\section{The Laplace representation of $1/r$ and the potential of a Gaussian charge}

\subsection{Premises and conventions}

Charges are measured in units of the elementary charge $e$, and potentials in units of $e/(4\pi\varepsilon_0)$ per unit length. A unit point charge then has the potential $1/r$ at distance $r$, and the potential $V$ of a charge density $\rho$ obeys Poisson's equation in the form $\nabla^2V=-4\pi\rho$. Energies in these units become SI energies on multiplication by $e^2/(4\pi\varepsilon_0)$.

The charge to be studied is
\begin{equation}
\rho_p(\mathbf r)=\left(\frac{p}{\pi}\right)^{3/2}e^{-pr^2},\qquad p>0,
\label{eq:rho}
\end{equation}
where $p$ has the dimension of an inverse squared length. The one-dimensional Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-bx^2}\,dx=\sqrt{\frac{\pi}{b}},\qquad b>0,
\label{eq:gauss}
\end{equation}
applied to each Cartesian coordinate shows that the total charge of $\rho_p$ is one. The error function, its complement and the Boys function of order zero are defined by
\begin{equation}
\operatorname{erf}(x)=\frac{2}{\sqrt\pi}\int_0^x e^{-v^2}dv,\qquad
\operatorname{erfc}(x)=1-\operatorname{erf}(x),\qquad
F_0(x)=\int_0^1e^{-xu^2}du .
\label{eq:defs}
\end{equation}

The potential of $\rho_p$ at the point $\mathbf R$, with $R=|\mathbf R|$, is the Coulomb integral
\begin{equation}
V_p(R)=\int\frac{\rho_p(\mathbf r)}{|\mathbf r-\mathbf R|}\,d^3r .
\label{eq:coulomb}
\end{equation}
It depends on $R$ alone because $\rho_p$ is spherically symmetric. The factor $1/|\mathbf r-\mathbf R|$ couples the three coordinates through a square root. The first step replaces it by a superposition of Gaussians, in which the coordinates separate.

\subsection{Laplace representation of the Coulomb kernel}

Let $r>0$. The integrand $e^{-r^2t^2}$ is even in $t$, so its integral over the positive half-line is half of \eqref{eq:gauss} with $b=r^2$:
\begin{equation}
\int_0^\infty e^{-r^2t^2}dt=\frac12\sqrt{\frac{\pi}{r^2}}=\frac{\sqrt\pi}{2r}.
\end{equation}
Multiplication by $2/\sqrt\pi$ gives
\begin{equation}
\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2t^2}\,dt .
\label{eq:laplace}
\end{equation}
The substitution $w=t^2$, $dt=dw/(2\sqrt w)$, turns this into
\begin{equation}
\frac1r=\frac{1}{\sqrt\pi}\int_0^\infty w^{-1/2}e^{-wr^2}\,dw ,
\end{equation}
which is a Laplace transform with $r^2$ as the transform variable. This is the origin of the name.

\subsection{The volume integral}

Insertion of \eqref{eq:laplace}, with $r$ replaced by $|\mathbf r-\mathbf R|$, into \eqref{eq:coulomb} gives a fourfold integral. The single point $\mathbf r=\mathbf R$, where \eqref{eq:laplace} does not apply, has zero volume and does not contribute. The integrand is nowhere negative, so Tonelli's theorem permits the volume integral to be done first:
\begin{equation}
V_p(R)=\frac{2}{\sqrt\pi}\left(\frac p\pi\right)^{3/2}\int_0^\infty dt\int d^3r\;
e^{-pr^2-t^2|\mathbf r-\mathbf R|^2}.
\label{eq:fourfold}
\end{equation}

The exponent contains two Gaussians with different centres. Expanding the square and collecting powers of $\mathbf r$,
\begin{equation}
pr^2+t^2|\mathbf r-\mathbf R|^2=(p+t^2)r^2-2t^2\,\mathbf r\cdot\mathbf R+t^2R^2 .
\end{equation}
Completing the square in $\mathbf r$ subtracts $t^4R^2/(p+t^2)$ from the constant term, and
\begin{equation}
t^2R^2-\frac{t^4R^2}{p+t^2}=\frac{pt^2}{p+t^2}R^2 .
\end{equation}
Therefore
\begin{equation}
pr^2+t^2|\mathbf r-\mathbf R|^2=(p+t^2)\left|\mathbf r-\frac{t^2\mathbf R}{p+t^2}\right|^2+\frac{pt^2}{p+t^2}R^2 .
\label{eq:square}
\end{equation}
The last term does not depend on $\mathbf r$. In the first term a shift of the origin removes the displacement without changing the integral over all space. Applying \eqref{eq:gauss} with $b=p+t^2$ to each coordinate gives the factor $[\pi/(p+t^2)]^{3/2}$, so that
\begin{equation}
V_p(R)=\frac{2}{\sqrt\pi}\int_0^\infty\left(\frac{p}{p+t^2}\right)^{3/2}
\exp\left(-\frac{pt^2}{p+t^2}R^2\right)dt .
\label{eq:tint}
\end{equation}

\subsection{Reduction to the Boys function}

The exponent in \eqref{eq:tint} suggests the variable
\begin{equation}
u=\frac{t}{\sqrt{p+t^2}} .
\end{equation}
It rises monotonically from $0$ at $t=0$ to $1$ as $t\to\infty$. Its derivative is
\begin{equation}
\frac{du}{dt}=\frac{1}{(p+t^2)^{1/2}}-\frac{t^2}{(p+t^2)^{3/2}}=\frac{p}{(p+t^2)^{3/2}} .
\end{equation}
Hence
\begin{equation}
\left(\frac{p}{p+t^2}\right)^{3/2}dt=\sqrt p\,du,\qquad \frac{pt^2}{p+t^2}R^2=pR^2u^2 ,
\end{equation}
and \eqref{eq:tint} becomes an integral over a finite interval,
\begin{equation}
V_p(R)=2\sqrt{\frac p\pi}\int_0^1e^{-pR^2u^2}du=2\sqrt{\frac p\pi}\,F_0(pR^2).
\label{eq:boys}
\end{equation}
No step required $R>0$, so this form also holds at the centre of the charge.

For $R>0$ set $v=\sqrt p\,Ru$. Then $du=dv/(\sqrt p\,R)$, the upper limit becomes $\sqrt p\,R$, and the definition of the error function gives
\begin{equation}
V_p(R)=\frac{2}{\sqrt\pi\,R}\int_0^{\sqrt p\,R}e^{-v^2}dv=\frac{\operatorname{erf}(\sqrt p\,R)}{R}.
\label{eq:erf}
\end{equation}

\subsection{Centre, Poisson's equation and large distance}

At $R=0$ the integrand in \eqref{eq:boys} is one. The potential there is finite:
\begin{equation}
V_p(0)=2\sqrt{\frac p\pi}.
\label{eq:centre}
\end{equation}
Expanding the exponential in \eqref{eq:boys} and integrating term by term, which uniform convergence on $0\le u\le1$ allows, gives
\begin{equation}
V_p(R)=2\sqrt{\frac p\pi}\sum_{l=0}^\infty\frac{(-pR^2)^l}{l!\,(2l+1)} .
\label{eq:series}
\end{equation}
This is a power series in $R^2=X^2+Y^2+Z^2$ that converges for every $R$, so $V_p$ is a smooth function of the Cartesian coordinates, including at the origin.

The result can be checked against Poisson's equation. For a spherically symmetric function, $\nabla^2V=R^{-1}\,d^2(RV)/dR^2$. With \eqref{eq:erf},
\begin{equation}
\nabla^2V_p=\frac1R\frac{d^2}{dR^2}\operatorname{erf}(\sqrt p\,R)
=\frac1R\frac{d}{dR}\left(2\sqrt{\frac p\pi}\,e^{-pR^2}\right)
=-\frac{4p^{3/2}}{\sqrt\pi}e^{-pR^2}=-4\pi\rho_p .
\label{eq:poisson}
\end{equation}
Both ends of this chain are continuous at the origin, so the equation holds there too.

A unit point charge surrounded by the opposite Gaussian charge $-\rho_p$ has the potential
\begin{equation}
\frac1R-V_p(R)=\frac{\operatorname{erfc}(\sqrt p\,R)}{R}.
\label{eq:screened}
\end{equation}
To bound it, write $v=x+y$ in the integral for the complementary error function with $x\ge0$:
\begin{equation}
\operatorname{erfc}(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(x+y)^2}dy
\le e^{-x^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2}dy=e^{-x^2},
\label{eq:bound}
\end{equation}
because $(x+y)^2\ge x^2+y^2$. The screened potential is therefore at most $e^{-pR^2}/R$.

Beyond $\sqrt p\,R=2$ the potential of the Gaussian charge can hardly be told from that of the point charge. Both are plotted together with their difference, the screened potential \eqref{eq:screened}, in units of $\sqrt p$ against $\sqrt p\,R$, so that the curves hold for every $p$. Towards the centre $V_p$ levels off at the value \eqref{eq:centre}, marked by the horizontal line, while the other two potentials rise steeply.

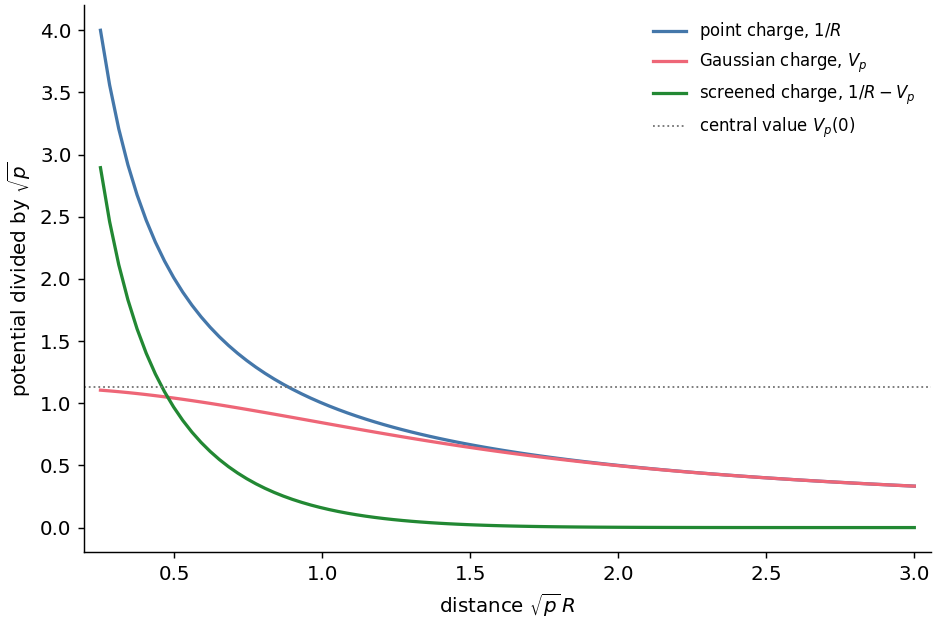

\subsection{Self-energy}

The electrostatic self-energy of the Gaussian charge is
\begin{equation}
U_p=\frac12\int\rho_p(\mathbf R)V_p(R)\,d^3R ,
\end{equation}
where the factor $1/2$ counts each pair of charge elements once. With \eqref{eq:boys} and Tonelli's theorem,
\begin{equation}
U_p=\sqrt{\frac p\pi}\int_0^1du\left(\frac p\pi\right)^{3/2}\int e^{-p(1+u^2)R^2}d^3R
=\sqrt{\frac p\pi}\int_0^1\frac{du}{(1+u^2)^{3/2}} .
\end{equation}
The function $u/\sqrt{1+u^2}$ has the derivative $(1+u^2)^{-3/2}$, so the last integral equals $1/\sqrt2$ and
\begin{equation}
U_p=\sqrt{\frac{p}{2\pi}} .
\label{eq:self}
\end{equation}
A different quantity appears when a unit point charge sits at the centre of the Gaussian. Half of the product of charge and potential is then $V_p(0)/2=\sqrt{p/\pi}=\sqrt2\,U_p$. The Ewald sum contains this second quantity, as shown next.

\subsection{Screening charges in the rock-salt lattice}

NaCl is modelled by point ions whose charges are assumed to be $+1$ and $-1$. They occupy the sites $\mathbf n d$, where $\mathbf n=(n_1,n_2,n_3)$ has integer components and $d=a/2$ is half the cubic lattice constant. The site $\mathbf n$ carries the charge
\begin{equation}
\sigma_{\mathbf n}=(-1)^{n_1+n_2+n_3},
\end{equation}
with a positive ion at the origin. A displacement by $d$ along any cubic axis reverses every charge. The crystal potential $\phi$ is defined as the solution of Poisson's equation for these ions that reverses its sign under each such displacement.

This condition fixes $\phi$. The difference of two solutions is harmonic everywhere. It has period $2d$ along each axis and is therefore bounded, so by Liouville's theorem it is constant. A constant that equals its own negative is zero.

Now surround each ion by a Gaussian screening charge $-\sigma_{\mathbf n}\rho_p$, and compensate this by adding $+\sigma_{\mathbf n}\rho_p$. The potential splits into two parts, $\phi=\phi_S+\phi_L$. By \eqref{eq:screened} the ions with their screening charges produce
\begin{equation}
\phi_S(\mathbf r)=\sum_{\mathbf n}\sigma_{\mathbf n}
\frac{\operatorname{erfc}(\sqrt p\,|\mathbf r-\mathbf nd|)}{|\mathbf r-\mathbf nd|}.
\label{eq:short}
\end{equation}
By \eqref{eq:bound} the terms of distant ions decrease like a Gaussian. Their derivatives are sums of Gaussians and complementary error functions multiplied by powers of the distance, so these series converge absolutely as well. Hence $\phi_S$ may be differentiated term by term. It has the required sign reversal.

The compensating charges form a smooth density that is a product of three one-dimensional functions, $g(x)g(y)g(z)$, with
\begin{equation}
g(x)=\sqrt{\frac p\pi}\sum_{n=-\infty}^{\infty}(-1)^ne^{-p(x-nd)^2}.
\end{equation}
This function has period $2d$. Its Fourier coefficient for the wave number $k=\pi m/d$, with integer $m$, is
\begin{equation}
c_m=\frac{1}{2d}\int_0^{2d}g(x)e^{-ikx}dx .
\end{equation}
The terms with even $n$ join to form one Gaussian centred at $0$ and integrated over the whole line. The terms with odd $n$ join to form one with negative sign centred at $d$, which brings the factor $e^{-ikd}=(-1)^m$. Thus
\begin{equation}
c_m=\frac{1-(-1)^m}{2d}\,G(k),\qquad
G(k)=\sqrt{\frac p\pi}\int_{-\infty}^{\infty}e^{-px^2}e^{-ikx}dx .
\end{equation}
Differentiation with respect to $k$ and one integration by parts give $G'(k)=-kG(k)/(2p)$. Since $G(0)=1$, it follows that $G(k)=e^{-k^2/(4p)}$. The coefficients vanish for even $m$ and equal $e^{-k^2/(4p)}/d$ for odd $m$:
\begin{equation}
g(x)=\frac1d\sum_{m\ \mathrm{odd}}e^{-\pi^2m^2/(4pd^2)}\,e^{i\pi mx/d}.
\label{eq:theta}
\end{equation}

In the product of three such series each plane wave has a wave vector $\mathbf k=\pi\mathbf m/d$ with three odd components $m_i$, so $\mathbf k=0$ does not occur. The Laplacian multiplies a plane wave by $-k^2$. Poisson's equation is therefore solved by
\begin{equation}
\phi_L(\mathbf r)=\frac{4\pi}{d^3}\sum_{\mathbf m\ \mathrm{odd}}\frac{e^{-k^2/(4p)}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}.
\label{eq:long}
\end{equation}
The Gaussian factor justifies differentiation term by term. A displacement by $d$ along an axis multiplies every term by $e^{i\pi m_i}=-1$, as required. The sum $\phi_S+\phi_L$ thus satisfies all the conditions that define $\phi$.

The potential that acts on the ion at the origin excludes this ion's own $1/r$:
\begin{equation}
\phi'=\lim_{r\to0}\left[\phi(\mathbf r)-\frac1r\right].
\end{equation}
In \eqref{eq:short} the term $\mathbf n=0$ minus $1/r$ is $-\operatorname{erf}(\sqrt p\,r)/r=-V_p(r)$, which tends to $-2\sqrt{p/\pi}$ by \eqref{eq:centre}. The finite central value of the Gaussian potential thus enters the Ewald sum directly. With the dimensionless parameter $s=\sqrt p\,d$ and $k^2=\pi^2|\mathbf m|^2/d^2$, the result is $\phi'=-M/d$, where
\begin{equation}
M=\frac{2s}{\sqrt\pi}-S-K,
\label{eq:madelung}
\end{equation}
\begin{equation}
S=\sum_{\mathbf n\ne0}\sigma_{\mathbf n}\frac{\operatorname{erfc}(s|\mathbf n|)}{|\mathbf n|},\qquad
K=\frac4\pi\sum_{\mathbf m\ \mathrm{odd}}\frac{e^{-\pi^2|\mathbf m|^2/(4s^2)}}{|\mathbf m|^2}.
\label{eq:SK}
\end{equation}
The potential $\phi$ was defined without reference to $p$. The number $M$, the Madelung constant referred to the distance $d$, therefore does not depend on $s$, although each of its three parts does.

A negative ion feels the potential $-\phi'$. The energy per ion pair is half the sum of charge times potential,
\begin{equation}
E=\frac12\left[(+1)\phi'+(-1)(-\phi')\right]=\phi'=-\frac Md .
\label{eq:pair}
\end{equation}
The central term contributes $-2\sqrt{p/\pi}$ to $E$, which is $-\sqrt{p/\pi}$ for each ion. This is $-V_p(0)/2$ and not $-U_p$, because the ion that feels the Gaussian is a point.

\subsection{Numerical illustration: NaCl}

The compiled lattice constant of NaCl is $a=$ 5.64 \AA\ at 300 K (listed by Wikipedia), so $d=$ 2.82 \AA. The splitting parameter is assumed to be $s=$ 1.5, which corresponds to the exponent $p=s^2/d^2=$ 0.283 \AA$^{-2}$.

In SI units the potential at the centre of one screening charge of magnitude $e$ has the magnitude 8.64 V by \eqref{eq:centre}, and the self-energy of that charge is 3.06 eV by \eqref{eq:self}. At the distance $d$ of the nearest neighbours, \eqref{eq:screened} leaves the fraction $\operatorname{erfc}(s)=$ 0.0339 of the bare point-charge potential.

The sums \eqref{eq:SK} are evaluated with $|n_i|\le6$ and odd $|m_i|\le7$. Multiplied by $e^2/(4\pi\varepsilon_0d)$, the parts of the energy per ion pair are:

\begin{center}
\begin{tabular}{lr}
Contribution & Energy (eV)\\
\hline
Central term, $-2s/\sqrt\pi$ & −8.64\\
Screened ions, $S$ & −0.927\\
Compensating charges, $K$ & 0.646\\
\hline
Sum, $-M$ & −8.92
\end{tabular}
\end{center}

The corresponding constant is $M=$ 1.747565. A second assumed splitting parameter, $s=$ 1.2, changes all three parts and gives $M=$ 1.747565 with the same ranges of summation, in agreement with the proof that $M$ is independent of $s$. For the point-ion model with the lattice constant of NaCl, the electrostatic energy is thus −8.92 eV per ion pair.